A rail of length $L$ and resistance $r$ per length that supplies a uniform current $i$ per length has the maximum drop
\begin{equation}\label{eq:result}
U_0=\frac{riL^2}{2}\quad\text{(fed at one end)},\qquad
U_0=\frac{riL^2}{8}\quad\text{(fed at both ends at equal voltage)}.
\end{equation}
The comments below concern one assumption contained in the word ``uniform'': that a load draws the same current whatever voltage reaches it. Identical loads spread evenly along a rail sit at different voltages because of the drop itself, so even spacing and uniform current are separate premises. The first is kept here and the second is dropped.

\paragraph{On the conventions.}
The rail is a one-dimensional conductor on $0\le x\le L$ with constant $r$. Each feed is an ideal source of voltage $V_0>0$, measured from a return conductor that is at zero potential everywhere. The state is steady: for a switching load, current means the time average, and the rail voltage is taken as constant over a cycle. The drop is $u(x)=V_0-V(x)$, and $I(x)$ is the rail current in the direction of increasing $x$.

The load is continuously distributed and draws a current $j(V)$ per length, with the same function $j$ at every point. We take $j$ to be continuous, non-negative and non-decreasing, and smooth for $V>0$. Its nominal value is $i=j(V_0)>0$. Ohm's law gives $u'=rI$ and charge conservation gives $I'=-j$, where a prime means $d/dx$. Hence
\begin{equation}\label{eq:ode}
u''=-r\,j(V_0-u).
\end{equation}
With one feed, $u(0)=0$, and $u'(L)=0$ because no current leaves the open end. With two feeds, $u(0)=u(L)=0$.

\paragraph{On treating both feeds at once.}
Equation~\eqref{eq:ode} has at most one solution under either set of end conditions. Let $u_a$ and $u_b$ be two solutions and $\Delta=u_a-u_b$. Subtract their equations, multiply by $\Delta$ and integrate by parts. The boundary terms vanish, which leaves
\begin{equation}
\int_0^L \Delta'^{\,2}\,dx=r\int_0^L (u_a-u_b)\,\bigl[j(V_0-u_a)-j(V_0-u_b)\bigr]\,dx .
\end{equation}
The right side cannot be positive, since $j$ does not decrease with voltage. Thus $\Delta$ is constant, and $\Delta(0)=0$ makes it zero.

A singly fed rail of length $L/2$, joined at its open end to its mirror image, satisfies the equation and end conditions of the doubly fed rail. By uniqueness it is the solution of that problem. Both cases therefore reduce to $0\le x\le\ell$ with $u(0)=0$ and $u'(\ell)=0$, where $\ell=L$ for one feed and $\ell=L/2$ for two.

\paragraph{On where the assumption enters.}
The current passing $x$ is the sum of all load currents beyond $x$. It is non-negative, so the drop is largest at $x=\ell$; call that value $U$. Integrating $u'=rI$ and exchanging the order of the two integrations gives
\begin{equation}\label{eq:kernel}
u(x)=r\int_0^\ell \min(x,\xi)\,j\bigl(V_0-u(\xi)\bigr)\,d\xi ,
\qquad
U=r\int_0^\ell \xi\,j\bigl(V_0-u(\xi)\bigr)\,d\xi .
\end{equation}
The factor $r\min(x,\xi)$ is the resistance shared by the paths from the feed to $x$ and from the feed to $\xi$. Up to here the load law is general. The assumption enters when $j$ is replaced by $i$ and taken outside the integral:
\begin{equation}
u_0(x)=ri\left(\ell x-\frac{x^2}{2}\right),\qquad U_0=\frac{ri\ell^2}{2}.
\end{equation}
Setting $\ell=L$ and $\ell=L/2$ gives the two forms of Eq.~\eqref{eq:result}. Without the assumption the unknown drop stands on both sides of Eq.~\eqref{eq:kernel}.

\paragraph{On the small parameter.}
Define the nominal fractional drop and the logarithmic slope of the load,
\begin{equation}
\delta=\frac{U_0}{V_0}=\frac{ri\ell^2}{2V_0},\qquad
n=\frac{V_0}{i}\left.\frac{dj}{dV}\right|_{V_0}\ge 0 ,
\end{equation}
and take $\delta<1$. A constant current has $n=0$ and a resistor has $n=1$. With $s=x/\ell$ and $y=u/U_0$, Eq.~\eqref{eq:kernel} becomes
\begin{equation}\label{eq:scaled}
y(s)=2\int_0^1\min(s,\sigma)\,f\bigl(y(\sigma)\bigr)\,d\sigma ,\qquad
f(y)=\frac{j(V_0-V_0\delta y)}{i}=1-n\delta y+O(\delta^2).
\end{equation}
The resistivity, cross-section and length of the rail have merged into $\delta$. Two rails with the same $\delta$ and the same relative load law $j/i$, as a function of $V/V_0$, have the same relative correction, whatever metal they are made of.

\paragraph{On the first correction.}
Write $y=y_0+\delta y_1+O(\delta^2)$. At lowest order $f=1$ and $y_0=2s-s^2$. At the next order the load is short of its nominal value by the fraction $n\delta y_0$, and this deficit is inserted in Eq.~\eqref{eq:scaled}:
\begin{equation}
y_1(s)=-2n\left[\int_0^s\sigma\,y_0(\sigma)\,d\sigma+s\int_s^1 y_0(\sigma)\,d\sigma\right]
=-n\left(\frac{4s}{3}-\frac{2s^3}{3}+\frac{s^4}{6}\right).
\end{equation}
At $s=1$ the last bracket equals $5/6$, so
\begin{equation}\label{eq:first}
U=U_0\left[1-\frac56\,n\delta+O(\delta^2)\right].
\end{equation}
Written out for the two ways of feeding, to this order,
\begin{equation}\label{eq:both}
U_{\mathrm{one}}\simeq\frac{riL^2}{2}\left(1-\frac{5nriL^2}{12V_0}\right),\qquad
U_{\mathrm{two}}\simeq\frac{riL^2}{8}\left(1-\frac{5nriL^2}{48V_0}\right).
\end{equation}
The coefficient $5/6$ is the average of the parabola $y_0$ with the weight $2s$. That weight comes from Eq.~\eqref{eq:kernel}: a load contributes to $U$ in proportion to its distance from the feed, and the distant loads are also those that lose the most current.

\paragraph{On what the first correction leaves out.}
Suppose that the curvature of the load obeys $0\le (V_0^2/i)\,d^2j/dV^2\le m$ for $0<V\le V_0$, with a constant $m$. Taylor's theorem with remainder then gives, for $0\le y\le1$,
\begin{equation}\label{eq:taylor}
1-n\delta y\;\le\; f(y)\;\le\;1-n\delta y+\tfrac12 m\delta^2y^2 .
\end{equation}
The kernel in Eq.~\eqref{eq:scaled} is non-negative, so a bound on $f$ becomes a bound on $y$. First, $f\ge0$ gives $y\ge0$; this implies $f\le1$, and hence $y\le y_0\le1$. Second, the left inequality of Eq.~\eqref{eq:taylor} now gives $f\ge1-n\delta y_0$, and hence $y\ge y_0+\delta y_1$. Third, these two bounds on $y$, put into the right inequality, give
\begin{equation}
f\le 1-n\delta y_0+\delta^2\left(-ny_1+\tfrac12 my_0^2\right).
\end{equation}
The integrals needed at $s=1$ are $-2\int_0^1 s\,y_1\,ds=61n/90$ and $\int_0^1 s\,y_0^2\,ds=11/30$. The result is
\begin{equation}\label{eq:bounds}
1-\frac56\,n\delta\;\le\;\frac{U}{U_0}\;\le\;1-\frac56\,n\delta+\left(\frac{61}{90}\,n^2+\frac{11}{30}\,m\right)\delta^2 ,
\end{equation}
together with $U\le U_0$ from the first step. For this class of loads Eq.~\eqref{eq:result} is an upper bound on the drop, and the first-order value is a lower bound.

\paragraph{On the length hidden in the correction.}
If $j$ is linear in $V$ over the voltages reached, with $n>0$, Eq.~\eqref{eq:ode} reads $u''=\kappa^2u-ri$, where $\kappa^2=nri/V_0$. Its solution is
\begin{equation}
u(x)=\frac{V_0}{n}\left[1-\frac{\cosh\kappa(\ell-x)}{\cosh\kappa\ell}\right].
\end{equation}
With $z=\kappa\ell$, so that $z^2=2n\delta$,
\begin{equation}
\frac{U}{U_0}=\frac{2}{z^2}\left(1-\frac{1}{\cosh z}\right)=1-\frac{5}{12}z^2+\frac{61}{360}z^4+O(z^6).
\end{equation}
This reproduces both coefficients of Eq.~\eqref{eq:bounds} for $m=0$. The slope of the load gives the rail a decay length $1/\kappa$, and Eq.~\eqref{eq:result} is the limit in which $\ell$ is short compared with that length.

\paragraph{On which current is called $i$.}
Once the load varies along the rail, three currents per length could be inserted in Eq.~\eqref{eq:result}: the nominal one $i$, the mean one $\bar\imath=I(0)/\ell$, and the one at the point of lowest voltage, $i_e=j(V_0-U)$. The unweighted average of $y_0$ is $2/3$ and its end value is $1$. To first order, therefore, $\bar\imath=i(1-2n\delta/3)$ and $i_e=i(1-n\delta)$, and Eq.~\eqref{eq:first} takes the forms
\begin{equation}\label{eq:which}
U=\frac{r\bar\imath\,\ell^2}{2}\left[1-\frac{n\delta}{6}+O(\delta^2)\right]
=\frac{ri_e\ell^2}{2}\left[1+\frac{n\delta}{6}+O(\delta^2)\right].
\end{equation}
Both the size and the sign of the correction depend on this choice. Of the coefficient $5/6$, the part $2/3$ reflects the smaller total current, and the remaining $1/6$ reflects the shift of that current toward the feed.

The two prefactors in Eq.~\eqref{eq:which} bracket $U$. The lower bound follows from $j\ge i_e$ in Eq.~\eqref{eq:kernel}. For the upper bound, $U-r\bar\imath\,\ell^2/2=r\int_0^\ell(\xi-\ell/2)\,j\,d\xi$, which cannot be positive because $j$ does not increase with $\xi$.

\paragraph{On a model of the strap.}
A tungsten local supply strap in the periphery of a 3D NAND memory is represented here by a model metal line. Its parameters are all assumed, and the numbers that follow are the model's. The line has an assumed resistivity of 200 $\Omega$\,nm, width of 400 nm, thickness of 100 nm and length of 200 $\mu$m, so that $r=5$ $\Omega/\mu$m. The assumed supply is $V_0=2.5$ V and the assumed nominal load is $i=2$ $\mu$A/$\mu$m.

The model load has three parts. Bias sources draw a constant current. Capacitances charged to $V$ and discharged at a fixed frequency draw a current proportional to $V$. Capacitances switched at a frequency taken proportional to $V$ draw a current proportional to $V^2$. Thus, for $V\ge0$,
\begin{equation}\label{eq:load}
j(V)=i\left[p_0+p_1\frac{V}{V_0}+p_2\frac{V^2}{V_0^2}\right],\qquad p_0+p_1+p_2=1,
\end{equation}
and $j$ is continued at the value $j(0)$ for negative $V$. With the assumed shares $p_1=0.5$ and $p_2=0.3$, the slope is $n=p_1+2p_2=1.1$ and the curvature is $m=2p_2=0.6$. For this load the right inequality of Eq.~\eqref{eq:taylor} is an equality.

\paragraph{On solving the model without expansion.}
Multiply Eq.~\eqref{eq:ode} by $u'$ and integrate from $x$ to $\ell$, where $u'=0$ and $u=U$. With $\beta=U/V_0$ and the substitution $u=U(1-t^2)$, $0\le t\le1$, this gives
\begin{equation}\label{eq:energy}
u'^{\,2}=2r\int_u^U j(V_0-v)\,dv=2riUt^2B(\beta,t),
\end{equation}
where
\begin{equation}
B(\beta,t)=1-\frac{n\beta}{2}\,(2-t^2)+\frac{m\beta^2}{6}\,(3-3t^2+t^4).
\end{equation}
Integrating $dx=du/u'$ over the rail then yields
\begin{equation}\label{eq:full}
\ell=\sqrt{\frac{2U}{ri}}\;K(\beta),\qquad
K(\beta)=\int_0^1\frac{dt}{\sqrt{B(\beta,t)}},
\end{equation}
or $\delta=\beta K(\beta)^2$. The function $B$ is the mean of $j/i$ over drops between $u$ and $U$. It equals $1$ at $\beta=0$ and does not increase with $\beta$ at fixed $t$. Hence $\beta K^2$ rises strictly from zero and is at least $\beta$, so there is a single root $\beta\le\delta$.

\paragraph{On the size of the correction.}
The table compares Eq.~\eqref{eq:result}, the two bounds of Eq.~\eqref{eq:bounds} and the numerical root of Eq.~\eqref{eq:full} for the model strap.

\begin{center}
\begin{tabular}{lrr}
\hline
 & one feed & two feeds\\
\hline
$\delta$ (\%) & 8.00 & 2.00\\
Constant-current drop $U_0$ (mV) & 200.00 & 50.00\\
First correction $-5n\delta/6$ (\%) & $-7.33$ & $-1.83$\\
First-order drop, lower bound (mV) & 185.33 & 49.08\\
Upper bound (mV) & 186.66 & 49.10\\
Drop without expansion (mV) & 186.54 & 49.10\\
\hline
\end{tabular}
\end{center}

The first correction lowers the drop by 14.7 mV with one feed and by 0.917 mV with two. These differ by a factor of $16$, since the absolute correction $5nU_0^2/(6V_0)$ scales as $\ell^4$. By Eq.~\eqref{eq:bounds}, all higher orders together amount to at most 9.1\% of the first correction with one feed and 2.3\% with two.

The drop without expansion falls steadily below the constant-current value $U/U_0=1$ as $\delta$ grows, but stays between the two bounds of Eq.~\eqref{eq:bounds}, closer to the upper one. The figure shows these three values of $U/U_0$ for the model load, with $n=1.1$ and $m=0.6$ held fixed. The vertical lines mark the model strap with two feeds, $\delta=0.02$, and with one, $\delta=0.08$, where the bounds have only begun to separate.

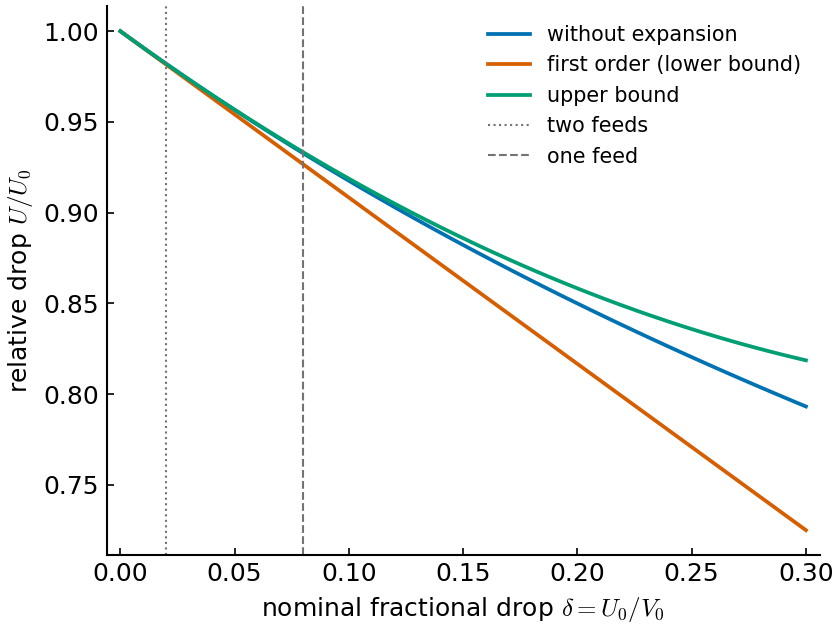

For one feed, Eq.~\eqref{eq:energy} at $t=1$ gives a feed current of 378 $\mu$A, against the nominal $iL=400$ $\mu$A. Inserting the mean current in Eq.~\eqref{eq:result} gives 189.2 mV, and inserting the end current gives 183.9 mV. These lie on either side of the drop in the table, as Eq.~\eqref{eq:which} requires.

\paragraph{On the factor of four and the allowed length.}
Equation~\eqref{eq:result} says that a second feed divides the drop by four. The singly fed rail, however, has the larger relative correction. With $\delta_{\mathrm{one}}=riL^2/(2V_0)$, Eq.~\eqref{eq:both} gives
\begin{equation}
\frac{U_{\mathrm{one}}}{U_{\mathrm{two}}}=4\left[1-\frac58\,n\delta_{\mathrm{one}}+O(\delta_{\mathrm{one}}^2)\right].
\end{equation}
For the model strap the ratio is 3.78 to first order and 3.80 without expansion.

If instead the drop is prescribed, Eq.~\eqref{eq:full} gives the allowed length directly. Expanding $B^{-1/2}$ and using $\int_0^1(2-t^2)\,dt=5/3$ gives
\begin{equation}
\ell=\sqrt{\frac{2U}{ri}}\left[1+\frac{5}{12}\,n\beta+O(\beta^2)\right].
\end{equation}
For a permitted drop of 5\% of $V_0$, the singly fed model strap may be 158.1 $\mu$m long according to Eq.~\eqref{eq:result}, 161.7 $\mu$m with the first correction, and 161.8 $\mu$m without expansion. Because $K$ depends on the prescribed $\beta$ and not on the way of feeding, a second feed still doubles the allowed length, although it divides the drop at fixed length by less than four.